# Mismatch-driven edge debonding of an equal-thickness pair

## 1. Geometry, conventions and premises

Two wafers, each of thickness $h$, are bonded at temperature $T_b$ and cooled to $T$. Their thermal contractions differ, so the cooled pair stores elastic energy. A crack running in from the edge along the bond releases part of it.

The bond is the plane $z=0$. Layer 1 fills $0<z<h$ and layer 2 fills $-h<z<0$. The $x$ axis runs from the free edge $x=0$ into the pair, and $y$ runs along the edge. The crack occupies $0<x<a$, and a bonded length $b$ remains ahead of it. Displacements are $u_x$ and $u_z$. Tension is positive. Forces, moments and energies are per unit width along $y$. Write $s=\operatorname{sgn}z$.

- **P1, elasticity.** Both layers are homogeneous, isotropic and linear elastic, with the same Young's modulus $E$ and Poisson ratio $\nu$. Kinematics are linear: strains and rotations are small, and deflection causes no stretching. The joint, anodic or frit, has zero thickness and does not slip where intact.
- **P2, mismatch.** The pair is flat and stress-free at $T_b$. The temperature is uniform and the expansion coefficients $\alpha_i$ are constant. Layer $i$ has the stress-free strain $\theta_i=\alpha_i(T-T_b)$ in every direction.
- **P3, plane strain.** The crack front is straight, nothing depends on $y$, and $\varepsilon_{yy}=0$.
- **P4, steady state.** Both $a\gg h$ and $b\gg h$.
- **P5, support.** In the *free* case no load acts on the outer faces. In the *flat* case stationary frictionless guides impose $u_z(x,h)+u_z(x,-h)=0$ and leave the thickness free. They exert no force along $x$, do not squeeze the pair, and do no work.
- **P6, fracture.** The crack stays in the interface and its faces are frictionless. It advances at fixed temperature, without inertia, when the energy release rate reaches a constant bond toughness $\Gamma$.

With $\Delta T=T_b-T$, the thermal mismatch is

$$\varepsilon_m=\theta_1-\theta_2=(\alpha_2-\alpha_1)\,\Delta T. \tag{1}$$

It is positive on cooling when layer 2 contracts more.

By P3 and P5 no external force does work as the crack grows. The energy release rate is therefore the loss of elastic energy $\Pi$ per unit crack advance:

$$G=-\frac{d\Pi}{da}\quad\text{at fixed } T \text{ and } a+b. \tag{2}$$

## 2. Form of the fields far from the tip

By P4 there are regions ahead of the tip and behind it that lie many thicknesses from the tip and from the ends. By Saint-Venant's principle, stress and strain there are independent of $x$.

**Stresses.** The equilibrium equations reduce to $\partial_z\sigma_{xz}=0$ and $\partial_z\sigma_{zz}=0$. By P5 the outer faces carry neither shear nor squeeze. Hence

$$\sigma_{xz}=\sigma_{zz}=0,$$

which leaves $\sigma_{xx}$ and $\sigma_{yy}$.

**Strains.** The compatibility condition

$$\partial_z^2\varepsilon_{xx}+\partial_x^2\varepsilon_{zz}=2\,\partial_x\partial_z\varepsilon_{xz}$$

reduces to $\partial_z^2\varepsilon_{xx}=0$. So $\varepsilon_{xx}$ is linear in $z$ within each layer. Since $\varepsilon_{xz}=0$, its slope is $\partial_z\varepsilon_{xx}=-\partial_x^2u_z$.

Across an intact bond $u_x$ and $u_z$ are continuous. So are $\varepsilon_{xx}=\partial_xu_x$ and its slope. Ahead of the tip one linear function therefore spans both layers. Behind the tip each arm has its own.

## 3. Plane-strain modulus and mismatch

With $\sigma_{zz}=0$, Hooke's law in a layer of stress-free strain $\theta$ reads

$$\varepsilon_{xx}-\theta=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E},\qquad \varepsilon_{yy}-\theta=\frac{\sigma_{yy}-\nu\sigma_{xx}}{E}.$$

Keep $\varepsilon_{yy}$ general for now. The second equation gives

$$\sigma_{yy}=\nu\sigma_{xx}+E(\varepsilon_{yy}-\theta). \tag{3}$$

Insert this in the first and solve for $\sigma_{xx}$:

$$\sigma_{xx}=E'\left[\varepsilon_{xx}+\nu\varepsilon_{yy}-(1+\nu)\theta\right],\qquad E'=\frac{E}{1-\nu^2}. \tag{4}$$

Under P3, $\sigma_{xx}$ vanishes at $\varepsilon_{xx}=(1+\nu)\theta$. The difference of this strain between the layers is the **plane-strain mismatch**

$$e=(1+\nu)\,\varepsilon_m. \tag{5}$$

The elastic energy density is half the product of stress and elastic strain:

$$w=\frac{\sigma_{xx}^2-2\nu\sigma_{xx}\sigma_{yy}+\sigma_{yy}^2}{2E}=\frac{(1-\nu^2)\sigma_{xx}^2+(\sigma_{yy}-\nu\sigma_{xx})^2}{2E}.$$

By (3) this becomes

$$w=\frac{\sigma_{xx}^2}{2E'}+\frac{E}{2}(\varepsilon_{yy}-\theta)^2. \tag{6}$$

The second term is fixed by $\varepsilon_{yy}$ and the temperature. Crack advance changes neither, so this part of the energy is not released. From here on $\sigma$ means $\sigma_{xx}$.

## 4. The states ahead of and behind the tip

### Ahead: the bonded pair

Let $\bar\theta=(\theta_1+\theta_2)/2$, so that $\theta=\bar\theta+s\,\varepsilon_m/2$. Write the common linear strain as

$$\varepsilon_{xx}=(1+\nu)\bar\theta+\varepsilon_0+\kappa z.$$

Here $\kappa=-\partial_x^2u_z$ is the curvature, positive when layer 1 is on the convex side. Equation (4) gives

$$\sigma(z)=E'\left(\varepsilon_0+\kappa z-\frac{e}{2}\,s\right). \tag{7}$$

Over $-h<z<h$ the odd functions $z$ and $s$ integrate to zero, while

$$\int z^2\,dz=\frac{2h^3}{3},\qquad \int sz\,dz=h^2,\qquad \int s^2\,dz=2h.$$

The force and moment on a section are then

$$N=\int_{-h}^{h}\sigma\,dz=2E'h\,\varepsilon_0,\qquad M=\int_{-h}^{h}\sigma z\,dz=E'\left(\frac{2h^3\kappa}{3}-\frac{eh^2}{2}\right). \tag{8}$$

No force along $x$ acts on the piece between the edge and the section. Thus $N=0$ and $\varepsilon_0=0$ in both cases of P5.

**Free case.** No external moment acts either. Setting $M=0$ gives

$$\kappa_0=\frac{3e}{4h},\qquad \sigma=E'e\left(\frac{3z}{4h}-\frac{s}{2}\right). \tag{9}$$

In layer 1 the stress runs from $-E'e/2$ at the bond, through zero at $z=2h/3$, to $+E'e/4$ at the outer face. Layer 2 has the mirror profile with opposite sign. The small rotations of P1 require $|\kappa_0|\,b\ll1$.

**Flat case.** The guides impose $\kappa=0$, so

$$\sigma=-\frac{E'e}{2}\,s,\qquad M=-\frac{E'eh^2}{2}. \tag{10}$$

For $e>0$ layer 1 is uniformly compressed and layer 2 uniformly stretched. The guides balance $M$ by normal forces near the tip and near the far end.

### Behind: the debonded arms

In each arm $\sigma$ is linear in $z$, by Section 2 and (4). The edge is free and the crack faces are frictionless, so each arm carries zero axial force.

In the free case each arm also carries zero moment. A linear function with zero mean and zero first moment vanishes, so $\sigma=0$.

In the flat case the same state, two straight arms with $\sigma=0$, meets the constraint of P5 with no guide force. By the uniqueness theorem of linear elasticity it is the solution there too. 

## 5. Energy balance

Let $W_{\rm a}$ and $W_{\rm b}$ be $\int w\,dz$ far ahead of and far behind the tip. The total energy is

$$\Pi=a\,W_{\rm b}+b\,W_{\rm a}+\Pi_0,$$

where $\Pi_0$ collects the corrections from the tip zone and the two end zones.

By P4 these zones do not overlap. When the crack advances, the tip zone translates unchanged and the end zones stay as they are, so $\Pi_0$ is constant. With $db=-da$, equation (2) gives

$$G=W_{\rm a}-W_{\rm b}.$$

The second term of (6) is the same on both sides and cancels. The first term vanishes behind the tip. What remains is an integral over the bonded section:

$$G=U,\qquad U\equiv\int_{-h}^{h}\frac{\sigma^2}{2E'}\,dz. \tag{11}$$

Insert (7) with $\varepsilon_0=0$ and expand the square:

$$U(\kappa)=\frac{E'}{2}\int_{-h}^{h}\left(\kappa^2z^2-e\kappa\,sz+\frac{e^2}{4}\right)dz=E'\left(\frac{h^3\kappa^2}{3}-\frac{eh^2\kappa}{2}+\frac{e^2h}{4}\right).$$

Complete the square in $\kappa$, using (9):

$$U(\kappa)=\frac{E'e^2h}{16}+\frac{E'h^3}{3}(\kappa-\kappa_0)^2. \tag{12}$$

The free pair has $\kappa=\kappa_0$ and the flat pair has $\kappa=0$. Under P1–P6 the steady release rates are therefore

$$\boxed{\;G_{\rm free}=\frac{E'e^2h}{16},\qquad G_{\rm flat}=\frac{E'e^2h}{4}\;} \tag{13}$$

Both are independent of the crack length and of the sign of the mismatch. Both are proportional to the thickness and to $(\Delta T)^2$.

## 6. Origin of the factor of four

Comparison of (8) and (12) shows that $dU/d\kappa=M$. Let the guides on an intact pair be withdrawn slowly, so that the curvature rises from $0$ to $\kappa_0$. Per unit area the pair does the work

$$-\int_0^{\kappa_0}M\,d\kappa=\frac12\cdot\frac{E'eh^2}{2}\cdot\frac{3e}{4h}=\frac{3E'e^2h}{16}=G_{\rm flat}-G_{\rm free}.$$

Bending thus removes three quarters of the releasable energy before any crack grows. Holding the pair flat keeps that energy for the crack.

The same rates follow from the load on each layer. Let $P$ be the force in layer 1 and $m$ its moment about its own midplane:

$$P=\int_0^h\sigma\,dz,\qquad m=\int_0^h\sigma\left(z-\frac h2\right)dz.$$

A linear stress with these resultants is $\sigma=P/h+12m(z-h/2)/h^3$. The cross term in $\sigma^2$ integrates to zero. The profiles (9) and (10) are odd in $z$, so $\int\sigma^2\,dz$ is the same in both layers. So (11) becomes

$$G=\frac{P^2}{E'h}+\frac{12m^2}{E'h^3}. \tag{14}$$

- Free: (9) gives $P=-E'eh/8$ and $m=E'eh^2/16$. Then $G=E'e^2h\,(1/64+3/64)=E'e^2h/16$.
- Flat: (10) gives $P=-E'eh/2$ and $m=0$. Then $G=E'e^2h/4$.

## 7. Mode of loading and debonding criterion

Split the stress-free strain into the uniform part $\bar\theta$ and the odd part $s\,\varepsilon_m/2$. The uniform part produces no stress in the $xz$ plane and does not load the crack.

The reflection $z\to-z$ leaves the geometry, the moduli and both kinds of support unchanged, and reverses the odd part. By linearity and uniqueness it reverses the displacement field due to that part. Up to a rigid motion,

$$u_x(x,-z)=-u_x(x,z),\qquad u_z(x,-z)=u_z(x,z).$$

Two consequences follow.

- The opening $u_z(x,0^+)-u_z(x,0^-)$ is zero. The crack faces slide without separating.
- The stress $\sigma_{zz}$ is odd in $z$. It is also continuous across the bond, so it vanishes there.

The tip is in pure mode II, and $\Gamma$ in P6 is the mode II toughness of the bond. The pair is elastically homogeneous and in plane strain, so Irwin's relation $G=K_{II}^2/E'$ applies:

$$|K_{II}|_{\rm free}=\frac{E'|e|\sqrt h}{4},\qquad |K_{II}|_{\rm flat}=\frac{E'|e|\sqrt h}{2}. \tag{15}$$

Write (13) as $G=E'e^2h/n$, with $n=16$ for the free pair and $n=4$ for the flat pair. Set $G=\Gamma$ and use (1) and (5). The critical cooling at given thickness, and the critical thickness at given cooling, are

$$\Delta T_c=\frac{1}{(1+\nu)\,|\alpha_2-\alpha_1|}\sqrt{\frac{n\Gamma}{E'h}},\qquad h_c=\frac{n\Gamma}{E'e^2}. \tag{16}$$

Holding the pair flat halves $\Delta T_c$ and divides $h_c$ by four. Since $G$ does not depend on $a$, a crack that meets the criterion goes on meeting it for as long as P4 holds. If $G_{\rm free}<\Gamma<G_{\rm flat}$, a long edge crack advances in the flat pair and stays at rest in the free pair.

## 8. Equibiaxial prestress

Replace P3 by the following premise.

- **P3′.** The bonded plate is free to stretch along both $x$ and $y$. It is either free to bend about both axes or held flat about both. The crack front is treated as straight, and crack advance leaves $\varepsilon_{yy}(z)$ unchanged. For a disc of radius $R$, the straight front means $a\ll R$.

By isotropy in the plane and zero net force, the bonded state has $\varepsilon_{xx}=\varepsilon_{yy}=\bar\theta+\kappa_bz$, where $\kappa_b$ is the spherical curvature. Equation (4) gives

$$\sigma=E'(1+\nu)\left(\kappa_bz-\frac{\varepsilon_m}{2}s\right)=E'\left[(1+\nu)\kappa_bz-\frac e2s\right].$$

This is (7) with $\varepsilon_0=0$ and $\kappa=(1+\nu)\kappa_b$. The free plate therefore has

$$\kappa_b=\frac{3\varepsilon_m}{4h}, \tag{17}$$

and the profiles (9) and (10) are unchanged.

Behind the tip $\varepsilon_{yy}$ is still linear in $z$. So $\sigma$ is linear in each arm and vanishes as in Section 4. The second term of (6) again cancels. Hence (13) holds under P3′, with the same $e=(1+\nu)\varepsilon_m$.

For a free disc, P1 restricts the radius. Map the flat disc onto a sphere of curvature $\kappa_b$, keeping radial lengths. The rim then has radius $\sin(\kappa_bR)/\kappa_b$, so its hoop strain is

$$\frac{\sin\kappa_bR}{\kappa_bR}-1=-\frac{(\kappa_bR)^2}{6}+\dots$$

Linear kinematics omits this strain. By (17), its leading term equals in size the mismatch share $|\varepsilon_m|/2$ of one layer at

$$R_*=\frac{4h}{\sqrt{3|\varepsilon_m|}}. \tag{18}$$

For a free disc P1 thus means $R\ll R_*$. The flat disc has $\kappa_b=0$ and no such restriction.

## 9. Averaging unequal moduli

Keep equal thicknesses and a common $\nu$, but let the plane-strain moduli differ. Define their mean and contrast:

$$\bar E'=\frac{E_1'+E_2'}{2},\qquad \delta=\frac{E_1'-E_2'}{E_1'+E_2'}.$$

The local modulus is $\bar E'(1+\delta s)$. Equations (7) and (11) hold with this modulus in place of $E'$, because (4) and (6) apply layer by layer. With $k=\kappa h$,

$$U=\frac{\bar E'}{2}\int_{-h}^{h}(1+\delta s)\left(\varepsilon_0+\kappa z-\frac e2s\right)^2dz=\bar E'h\left[\varepsilon_0^2+\delta\,\varepsilon_0(k-e)+\frac{k^2}{3}-\frac{ke}{2}+\frac{e^2}{4}\right].$$

Differentiating under the integral shows that $\partial U/\partial\varepsilon_0=N$ and $\partial U/\partial\kappa=M$. The condition $N=0$ gives $\varepsilon_0=\delta(e-k)/2$, and then

$$U=\bar E'h\left[\frac{k^2}{3}-\frac{ke}{2}+\frac{e^2}{4}-\frac{\delta^2(k-e)^2}{4}\right].$$

The flat pair has $k=0$. For the free pair, $M=0$ reads $2k/3-e/2-\delta^2(k-e)/2=0$, so $k=3e(1-\delta^2)/(4-3\delta^2)$. Substitution gives

$$G_{\rm free}=\frac{\bar E'e^2h}{16}\cdot\frac{1-\delta^2}{1-3\delta^2/4},\qquad G_{\rm flat}=\frac{\bar E'e^2h}{4}\,(1-\delta^2). \tag{19}$$

Neither factor has a term linear in $\delta$, and both are below 1 for $0<|\delta|<1$. Using the arithmetic mean modulus in (13) therefore overestimates $G$, by a relative amount of second order in the contrast.

## 10. Numerical illustration: silicon on a model soda-lime glass

Layer 1 is silicon and layer 2 is glass, each 500 µm thick. The pair is bonded at 300 °C and cooled to 20 °C, so $\Delta T$ = 280 K.

**Silicon.** Put the cube axes along $x$, $y$ and $z$. The compiled elastic constants are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018). The compiled expansion coefficient is $\alpha_1$ = 2.6 ppm/K (Kaye and Laby Online, NPL). In line with P1 and P2, the model holds these values constant over the cooling range.

For a cubic crystal, $\sigma_{zz}=0$ makes the elastic strain along $z$ equal to $-C_{12}/C_{11}$ times the sum of the two in-plane elastic strains. Eliminating it gives the form (4), with

$$E_1'=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad \nu_1=\frac{C_{12}}{C_{11}+C_{12}}.$$

Thus $E_1'$ = 141 GPa and $\nu_1$ = 0.279.

**Glass and bond.** The model glass has the assumed parameters $E_2$ = 70 GPa, $\nu_2$ = 0.2 and $\alpha_2$ = 9 ppm/K. Then $E_2'$ = 72.9 GPa. The bond has an assumed toughness $\Gamma$ = 10 J/m². All results below belong to this model.

**Averaged pair.** Replace both layers by one isotropic solid with the arithmetic means $E'$ = 107 GPa and $\nu$ = 0.239. Equations (1) and (5) give $\varepsilon_m$ = 0.179 % and $e$ = 0.222 %.

Far ahead of the tip, the stress next to the bond has magnitude $E'e/2$ = 119 MPa for either support. It is compressive in the silicon and tensile in the glass. In plane strain the free pair bends to a radius $1/\kappa_0$ = 300 mm, with the silicon on the convex side.

| Quantity | Free to bend | Held flat |
|---|---|---|
| $G$ from (13), J/m² | 16.5 | 65.9 |
| Magnitude of $K_{II}$ from (15), MPa m$^{1/2}$ | 1.33 | 2.66 |
| $\Delta T_c$ from (16), K | 218 | 109 |
| $h_c$ from (16), µm | 303 | 75.8 |

The modulus contrast is $\delta$ = 0.318. Keeping it, at the same common $\nu$, multiplies the free rate by 0.973 and the flat rate by 0.899, according to (19). The rates become 16.0 J/m² and 59.3 J/m².

Equation (18) gives $R_*$ = 27 mm. The free column thus applies to cylindrical bending under P3, or under P3′ to a disc of radius well below $R_*$. The flat column carries no such limit on the radius.

Both release rates of the averaged pair exceed the assumed toughness, so a long edge crack advances under either support. The threshold is reached after 109 K of cooling if the pair is held flat, and after 218 K if it may bend.

The release rate of the flat pair stays four times that of the free pair as both rise with $(\Delta T)^2$, so it reaches the toughness at half the cooling. The curves show (13) against $\Delta T$ for the averaged pair with $h$ = 500 µm, and the horizontal line is the assumed $\Gamma$ = 10 J/m². Between the two marked values of $\Delta T_c$, a long edge crack advances in the flat pair and stays at rest in the free pair.

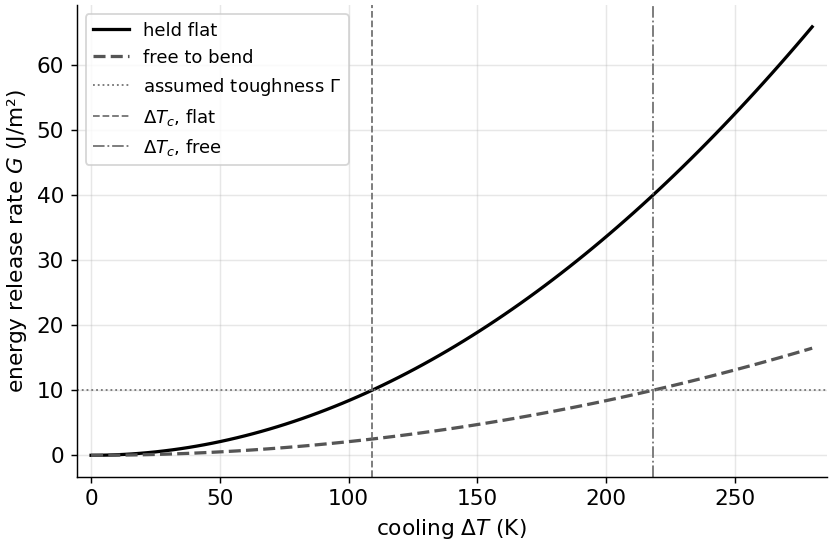

